The drift layer of a vertical power transistor must hold the full voltage when the device is off and carry the current when it is on. How thick should it be for the least resistance? In the figure, both duties are areas: the area under a field profile in (a) is the voltage held, and the area of a rectangle in (b) is the resistance times area, $R$. The grey tiles give the scales. Layers A, B and C all block 1200 V; the model assumes uniform doping, constant mobility and rough parameters for 4H silicon carbide.

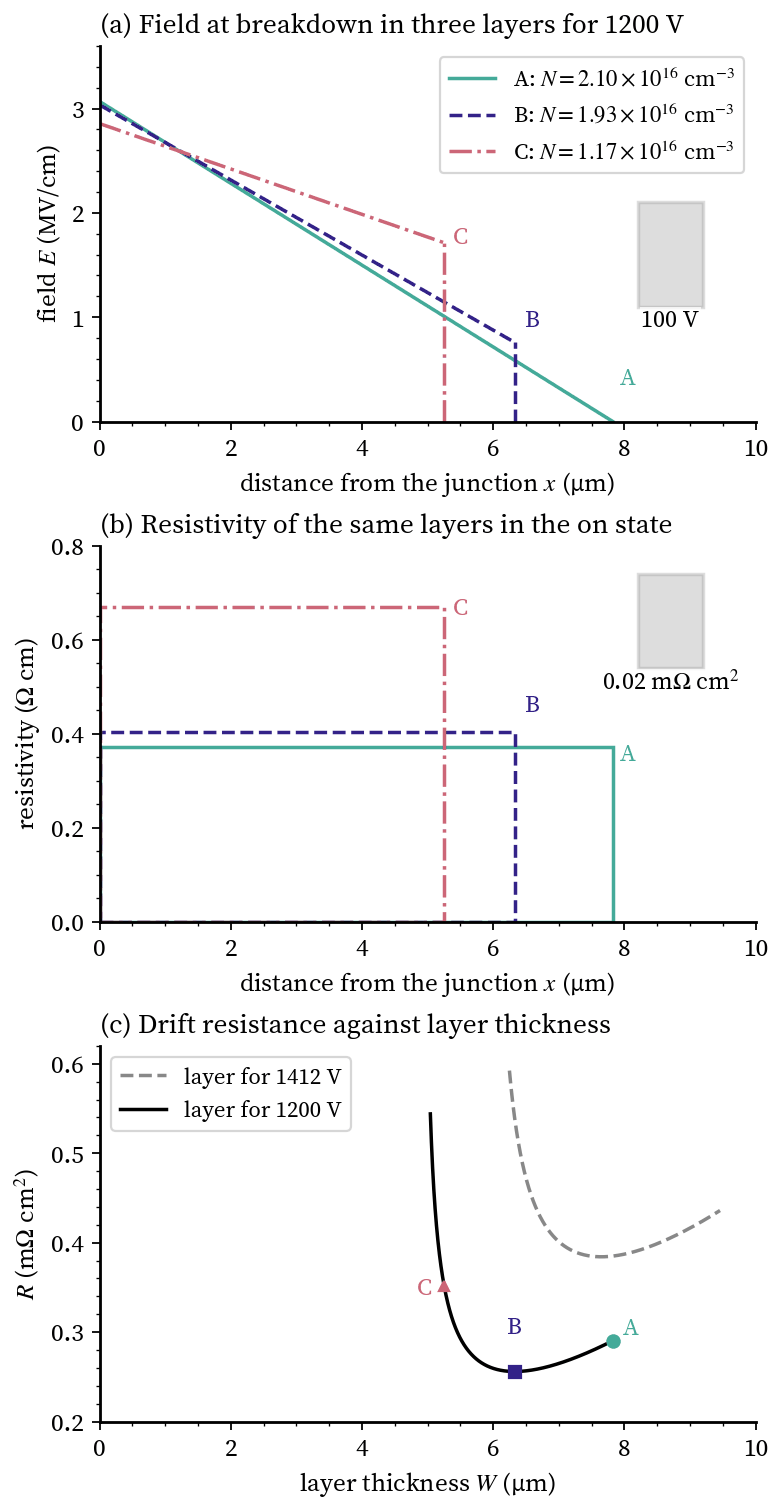

Follow the solid line of A in (a) beyond the vertical edge of B. The remaining triangle is about 1.5 µm long and 0.6 MV/cm high, so it holds only

$$\tfrac12\,(1.5\times10^{-4}\ \mathrm{cm})(0.6\times10^{6}\ \mathrm{V/cm})=45\ \mathrm{V}.$$

In (b), the same 1.5 µm costs nearly three tiles, or 0.056 mΩ cm², about a fifth of A's resistance. This is the part to cut away.

The lost voltage must be recovered elsewhere. Raising the peak field is no way out, because the avalanche coefficient is taken to grow as the seventh power of the field. The profile must instead be made flatter, and since its slope is proportional to the donor density $N$, that means fewer donors and a higher resistivity. From A to B this rise adds only about 0.02 mΩ cm², so the exchange pays. From B to C it does not: compare the narrow strip saved in (b) with the height added across the whole remaining layer. Hence the minimum in (c), with its steep wall on the thin side.

Now choose a layer for a 1200 V transistor whose edge breaks down at 85% of the voltage that the flat interior could hold. The interior must be designed for $1200/0.85=1412$ V, so the dashed curve in (c) applies. Read the thickness $W$ and the resistance $R$ at its lowest point. Together they fix the doping:

$$N=\frac{W}{q\mu R},$$

where $q$ is the elementary charge and $\mu=800\ \mathrm{cm^2/(V\,s)}$ the electron mobility. With $W$ in cm and $R$ in Ω cm², you should find about $1.6\times10^{16}\ \mathrm{cm^{-3}}$, less than in B.

Specify the two values as a pair. Every point on a curve in (c) has its own doping, and a layer thinned without lowering $N$ leaves the curve and blocks less voltage. Before ordering a wafer, repeat the design with avalanche data for the actual material: published fits along the crystal axis give lower peak fields than those in (a), and so call for a thicker, more lightly doped layer.